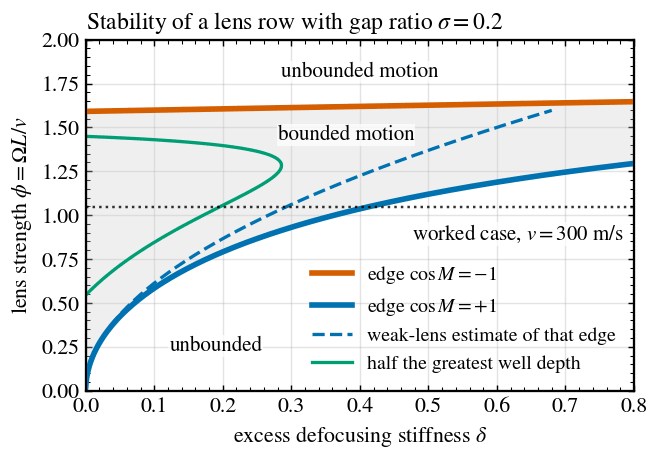

Model row: electric lenses alternately focus and defocus polar molecules, with sharp ends and linear forces. $\Omega$ is the focusing frequency, $L$ the lens length, $v$ the forward speed; gaps are $0.2L$. Defocusing lenses are stiffer by a factor $1+\delta$.

Grey means bounded. At the orange edge, an orbit repeats with its sign flipped each cell; at the solid blue edge, it repeats unchanged.

Along the dotted line, solid blue lies well to the right of dashed. Where does the extra tolerance come from?

Idea: molecules sit farther out in the focusing lenses. If an orbit repeats unchanged, its inward and outward kicks cancel:

$$\langle x\rangle_{\rm foc}=(1+\delta)\,\langle x\rangle_{\rm defoc}.$$

Quick test with $\phi=1.05$ and $\delta$ read at the dotted–solid blue crossing. Start at rest sideways, $x=1$, mid-defocusing lens; follow a cosh, a straight gap, then a cosine. Mean displacements: 1.07 defocusing, 1.51 focusing. Ratio: 1.41. Subtract one and check the crossing: it fits.

The dashed estimate treats displacement as nearly constant when working out the flutter, so it gets too little contrast.

Now teal, where half the greatest guaranteed transverse energy remains. Its dotted-line crossing comes at about half the edge's $\delta$. Bounded motion survives long after the well has become shallow.